# Write level and pull-up ratio of an SRAM cell in strong inversion

When a 0 is written into a six-transistor SRAM cell, the access transistor pulls the high storage node down while the pull-up transistor holds it up. With the opposite node held at 0, the high node settles at

$$V_w = U_n-\sqrt{U_n^2-g\,U_p^2},\qquad U_n=V_{DD}-V_{Tn},\quad U_p=V_{DD}-|V_{Tp}| ,$$

where $g$ is the strength of the pull-up divided by that of the access transistor. The formula requires square-law transistors and $V_w\le|V_{Tp}|$. This page derives it, turns the voltage condition into a bound on $g$, and shows when the level guarantees that the cell flips.

## Cell and conventions

The cell has two storage nodes, $Q$ at voltage $V$ and $\bar Q$ at voltage $Y$, both between 0 and $V_{DD}$. Three transistors connect to $Q$:

| Transistor | Type | Gate | Connected between |
|---|---|---|---|
| access A | n-channel | wordline, at $V_{DD}$ | $Q$ and its bitline, at 0 |
| pull-up P | p-channel | $\bar Q$ | supply $V_{DD}$ and $Q$ |
| pull-down D | n-channel | $\bar Q$ | $Q$ and ground |

Their counterparts A′, P′ and D′ connect to $\bar Q$. The gates of P′ and D′ are tied to $Q$, and the bitline of A′ is at $V_{DD}$. Before the write, $V=V_{DD}$ and $Y=0$.

All voltages are measured from ground. Currents $I_A$, $I_P$ and $I_D$ are counted as positive magnitudes: $I_P$ flows into $Q$, while $I_A$ and $I_D$ flow out of it. The p-channel threshold is negative, so we write $T_p=|V_{Tp}|$.

## Premises

1. The channel charge follows the gradual-channel model, with constant mobility and constant threshold.
2. A transistor carries no current when its gate overdrive is zero or negative. Beyond the onset of saturation, its current is independent of drain voltage.
3. The n-channel bodies are at 0 and the p-channel bodies at $V_{DD}$. The sources of A and P are therefore at their body potentials, and $V_{Tn}$ and $V_{Tp}$ are the thresholds without body bias.
4. Both thresholds have positive magnitude, and $V_{Tn}+T_p<V_{DD}$. Equivalently, $T_p<U_n$.
5. The bitlines, wordline and supply are ideal voltage sources. Each storage node has a constant capacitance $C$ to fixed potentials.
6. For the calculation of the level, $Y$ is held at 0. The section on completing the write removes this premise.

## Step 1: the square law

Consider an n-channel transistor of width $W$ and length $L$, with gate overdrive $U>0$ and drain-to-source voltage $D\ge0$. At distance $s$ from the source, let the channel potential relative to the source be $v(s)$. The mobile charge per area has magnitude $C_{ox}(U-v)$, where $C_{ox}$ is the gate capacitance per area. Its drift current is

$$I=\mu W C_{ox}\,(U-v)\,\frac{dv}{ds}.$$

In steady state $I$ is the same at every $s$. Integrating from source to drain gives

$$I L=\mu W C_{ox}\int_0^{D}(U-v)\,dv
=\mu W C_{ox}\left(UD-\frac{D^2}{2}\right),\qquad D\le U.$$

The limit $D\le U$ keeps the charge from changing sign. With the strength $k=\mu C_{ox}W/L$ and the saturation premise,

$$I=\begin{cases}k\left(UD-\tfrac12D^2\right), & 0\le D\le U \quad\text{(triode)}\\[2pt] \tfrac12kU^2, & D\ge U\quad\text{(saturation)}.\end{cases}\tag{1}$$

The same law holds for a p-channel transistor when $U$ is its source-to-gate voltage minus $T_p$ and $D$ is its source-to-drain voltage.

Two properties of (1) are needed below. At fixed $U$, the slope with respect to $D$ is $k(U-D)$ in triode and zero in saturation, so the current never falls as $D$ rises. At fixed $D$, the slope with respect to $U$ is $kD$ in triode and $kU$ in saturation, so the current never falls as $U$ rises.

Let $k_n$ be the strength of A and $k_p$ that of P. The pull-up ratio used here is

$$g=\frac{k_p}{k_n}=\frac{\mu_p W_p/L_p}{\mu_n W_n/L_n},$$

where the second form assumes equal $C_{ox}$ in both transistors.

## Step 2: voltages on the competing transistors

**Access transistor.** Its bitline terminal is at 0 and its other terminal is at $V\ge0$, so the bitline side is the source. The overdrive is $V_{DD}-V_{Tn}=U_n$, and the drain-to-source voltage is $V$. It is in triode for $V\le U_n$.

**Pull-up transistor.** Its source is at $V_{DD}$ and its gate is at $Y=0$. The overdrive is $V_{DD}-T_p=U_p$, and the source-to-drain voltage is $V_{DD}-V$. It is in saturation when

$$V_{DD}-V\ge V_{DD}-T_p\quad\Longleftrightarrow\quad V\le T_p .$$

**Pull-down transistor.** Its gate and source are both at 0. Since $V_{Tn}>0$, it is off and $I_D=0$.

## Step 3: one balance point, approached from above

Charge conservation at $Q$ gives

$$C\frac{dV}{dt}=I_P-I_A=-F(V),\qquad F(V)=I_A(V)-I_P(V).\tag{2}$$

At the ends of the voltage range,

$$F(0)=-\tfrac12k_pU_p^2<0,\qquad F(V_{DD})=\tfrac12k_nU_n^2>0 .$$

The first value holds because A has no drain voltage and P is saturated. The second holds because P has no drain voltage and A is saturated.

Between these ends $F$ is strictly increasing:

- For $V<U_n$, $I_A$ rises strictly and $I_P$ does not rise.
- For $V>T_p$, $I_P$ falls strictly and $I_A$ does not fall.
- Since $T_p<U_n$, these two intervals together cover the whole range.

The continuous function $F$ therefore has a single zero, $V_w$. For $V>V_w$ equation (2) gives $dV/dt<0$. Starting at $V_{DD}$, the node falls towards a limit at which $F=0$, and that limit is $V_w$.

## Step 4: solving the balance

Suppose $V_w\le T_p$. Then P is in saturation. Because $T_p<U_n$, A is in triode. Setting $I_A=I_P$ gives

$$k_n\left(U_nV_w-\frac{V_w^2}{2}\right)=\frac{k_p}{2}U_p^2 .$$

Multiplying by $2/k_n$ and collecting terms,

$$V_w^2-2U_nV_w+gU_p^2=0.\tag{3}$$

Completing the square,

$$(U_n-V_w)^2=U_n^2-gU_p^2 .$$

Since $V_w<U_n$, the quantity $U_n-V_w$ is the positive square root of the right-hand side. Hence

$$\boxed{V_w=U_n-\sqrt{U_n^2-gU_p^2}}\tag{4}$$

The other root of (3) lies above $U_n$, outside the triode range from which the equation was obtained.

Multiplying and dividing (4) by $U_n+\sqrt{U_n^2-gU_p^2}$ gives an equivalent form:

$$V_w=\frac{gU_p^2}{U_n+\sqrt{U_n^2-gU_p^2}} .$$

For $g>0$ the denominator is smaller than $2U_n$, so $V_w>gU_p^2/(2U_n)$. As $g\to0$, the ratio of the two sides tends to 1. This lower bound is the level obtained by dropping the quadratic term in the access current.

## Step 5: the range of the pull-up ratio

The condition $V_w\le T_p$ contains the unknown level. It can be stated in terms of the inputs. Since $F$ is strictly increasing and vanishes at $V_w$,

$$V_w\le T_p\quad\Longleftrightarrow\quad F(T_p)\ge0 .$$

At $V=T_p$, A is in triode and P is at the edge of saturation. Inserting their currents gives

$$g\le g_s=\frac{T_p\,(2U_n-T_p)}{U_p^2}.\tag{5}$$

This bound also ensures that the square root in (4) is real, because

$$gU_p^2\le T_p(2U_n-T_p)=U_n^2-(U_n-T_p)^2<U_n^2 .$$

For $g>g_s$ the balance lies above $T_p$. The pull-up is then in triode, and its current in (3) must be replaced by the triode expression.

Equation (3) can also be solved for the ratio. A chosen level $V_t$ with $0<V_t\le T_p$ is obtained with

$$g=\frac{V_t\,(2U_n-V_t)}{U_p^2}.\tag{6}$$

The right-hand side rises with $V_t$ because its derivative is $2(U_n-V_t)/U_p^2>0$. A lower write level therefore requires a smaller pull-up ratio.

## Step 6: sensitivity of the level

Taking the differential of (3) and dividing by 2 gives

$$(U_n-V_w)\,dV_w=\tfrac12U_p^2\,dg+gU_p\,dU_p-V_w\,dU_n .$$

At fixed supply, $dU_n=-dV_{Tn}$ and $dU_p=-dT_p$. The partial derivatives are therefore

$$\frac{\partial V_w}{\partial g}=\frac{U_p^2}{2(U_n-V_w)},\qquad
\frac{\partial V_w}{\partial V_{Tn}}=\frac{V_w}{U_n-V_w},\qquad
\frac{\partial V_w}{\partial T_p}=-\frac{gU_p}{U_n-V_w}.\tag{7}$$

A stronger pull-up or a higher access threshold raises the level. A larger p-channel threshold magnitude lowers it.

## Step 7: when the level guarantees a completed write

Now release $\bar Q$, so that $Y$ can take any value from 0 to $V_{DD}$. The overdrive of P becomes $V_{DD}-Y-T_p$, which is at most $U_p$. By the second property of (1), its current is at most its value at $Y=0$. The pull-down D can only remove charge from $Q$. Therefore

$$C\frac{dV}{dt}\le-F(V)\qquad\text{for every }Y\in[0,V_{DD}].\tag{8}$$

Suppose that $V_w<V_{Tn}$, where D′ has the same threshold $V_{Tn}$ as A. The write then proceeds as follows:

1. For $V\ge V_{Tn}$, monotonicity gives $F(V)\ge F(V_{Tn})>0$. By (8), $V$ reaches $V_{Tn}$ within the time $C(V_{DD}-V_{Tn})/F(V_{Tn})$.
2. At $V=V_{Tn}$ the derivative is negative, so $V$ passes below this value and cannot return.
3. D′ is now off. A′ cannot discharge $\bar Q$, because its bitline is at $V_{DD}\ge Y$.
4. The overdrive of P′ is $V_{DD}-V-T_p>V_{DD}-V_{Tn}-T_p>0$. P′ therefore charges $\bar Q$ towards $V_{DD}$.
5. Once $Y>V_{DD}-T_p$, P is off and A discharges $Q$ towards 0.

The stored state has been reversed. Thus $V_w<V_{Tn}$ is a sufficient condition for a write when the wordline stays high long enough for these steps.

Within the range (5), the condition takes a simple form. If $V_{Tn}>T_p$, it follows from $V_w\le T_p$. If $V_{Tn}\le T_p$, equation (6) with $V_t=V_{Tn}$ turns it into

$$g<\frac{V_{Tn}(2U_n-V_{Tn})}{U_p^2}.$$

For equal threshold magnitudes, the right-hand side is $g_s$.

## Numerical illustration: a 5 V cell

Take a model cell with $V_{DD}$ = 5 V, $V_{Tn}$ = 0.8 V, $|V_{Tp}|$ = 0.8 V and $g$ = 0.25. The overdrives are

- $U_n$ = 4.20 V
- $U_p$ = 4.20 V

**Range check.** Equation (5) gives $g_s$ = 0.345. The chosen ratio is smaller, so the pull-up is saturated at the balance point and (4) applies.

Step 5 limits the range of (4), as the plot of the write level against $g$ shows for $V_{DD}$ = 5 V, $V_{Tn}=|V_{Tp}|$ = 0.8 V and $Y$ held at 0. Equation (4) coincides with the full balance of the currents (1) up to $g_s$, where the level reaches $|V_{Tp}|$. For larger ratios the pull-up is in triode, and (4) overestimates the level.

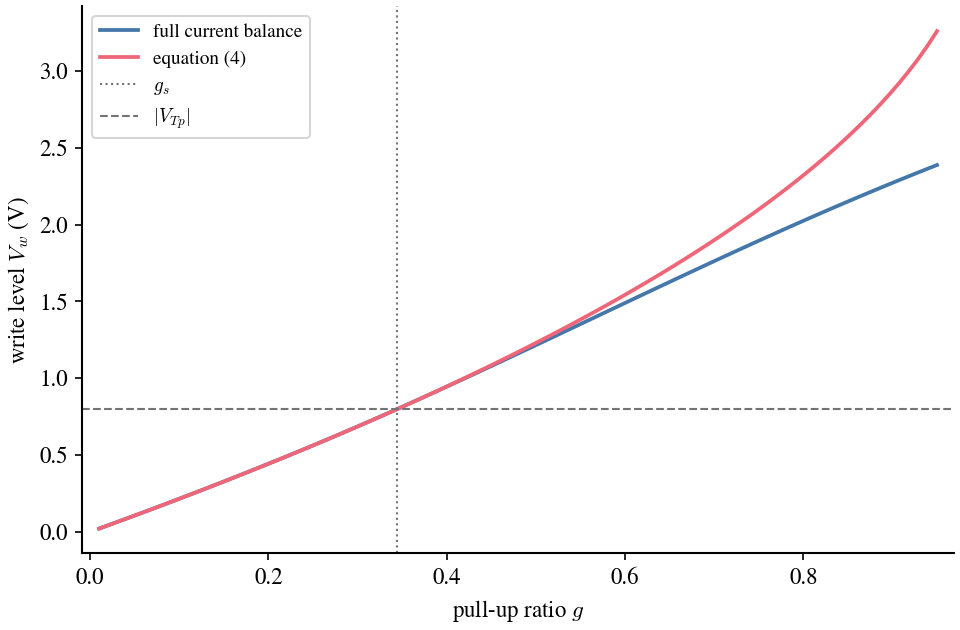

**Write level.** The square root in (4) is 3.64 V. Subtracting it from $U_n$ gives

$V_w$ = **0.563 V**.

**Current balance.** Divided by $k_n$, the access current is $U_nV_w-V_w^2/2$ = 2.21 V², and the pull-up current is $gU_p^2/2$ = 2.21 V². The two agree.

**Sensitivity.** From (7), $\partial V_w/\partial g$ = 2.42 V. The derivatives with respect to $V_{Tn}$ and $|V_{Tp}|$ are 0.155 and −0.289.

The level lies below $V_{Tn}$ by 0.237 V. By Step 7, the opposite pull-down turns off and the model cell completes the write.